An electron in a magnetic field $B$ circles at the frequency $eB/m_c$, where $m_c$ is its cyclotron mass. That mass isn't plotted below, but it can be read from the graph. The model is graphene with a constant half-gap $\Delta$, compared with gapless graphene of the same band velocity. The horizontal axis measures the area $S_0$ enclosed in $k$ space by a contour of constant energy, without the field.

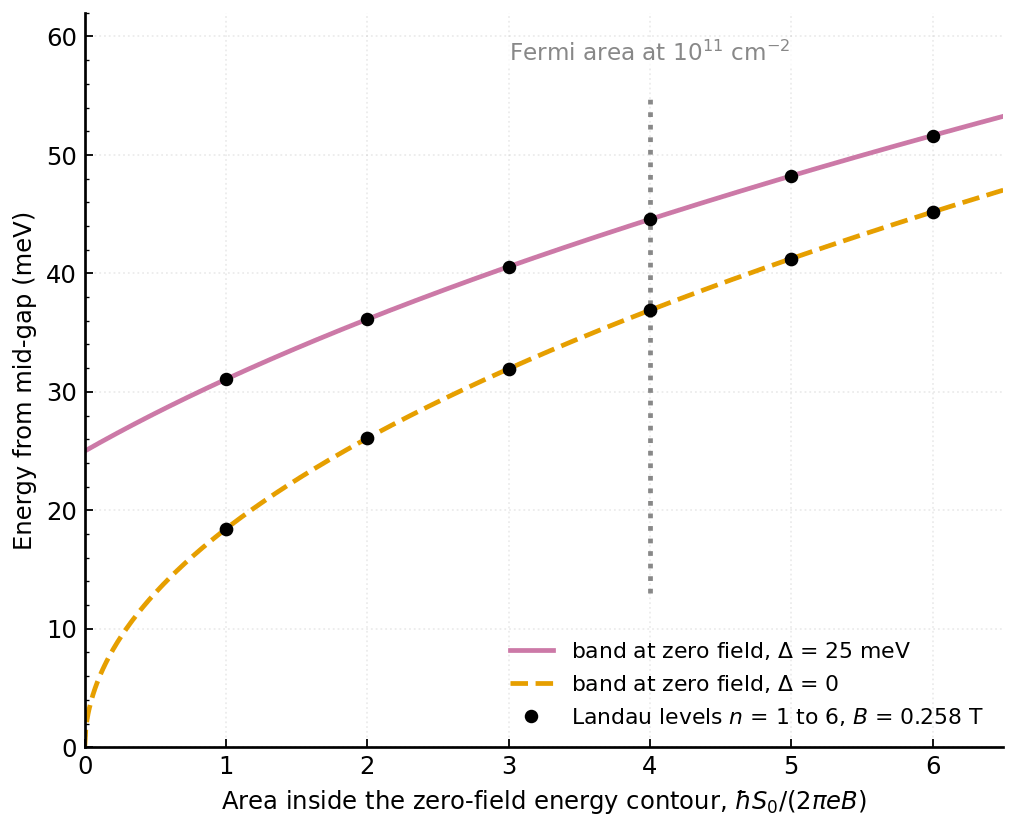

**1. Which coordinate of the dots reveals the gap?**

Only the height. Follow any dot on the solid curve straight down and you meet its partner on the dashed one. Both ladders sit at the same areas, so level positions counted in area can't distinguish $\Delta = 25$ meV from zero.

**2. How far apart are the gapped levels near the dotted line?**

Take the solid-curve dots on either side of the line, $n=3$ and $n=5$, and halve their height difference. You should get a little under 4 meV. This is also the slope of the curve there, since neighbouring dots are one unit apart horizontally.

**3. What is the cyclotron mass there?**

Near the line, the level spacing is close to $\hbar eB/m_c$. For a free electron of mass $m_e$ at 0.258 T, $\hbar eB/m_e \approx 0.030$ meV. Dividing this by your spacing gives $m_c \approx 0.008\,m_e$.

**4. How light does the gapped electron become at the bottom of its band?**

No new slope is needed. Both curves obey $E^2=\Delta^2+Cx$, with $x$ the horizontal coordinate and $C$ a shared constant. Differentiating gives

$$\frac{dE}{dx}=\frac{C}{2E}.$$

Mass is inversely proportional to slope, so it is proportional to height above mid-gap. Compare the solid curve's height at the left axis with its height at the dotted line: the ratio is about 0.56, and the mass falls to roughly $0.0045\,m_e$.

The same rule compares the two materials. Along the dotted line, at equal density, the ratio of the heights makes the gapped electron about 1.2 times as heavy as the gapless one.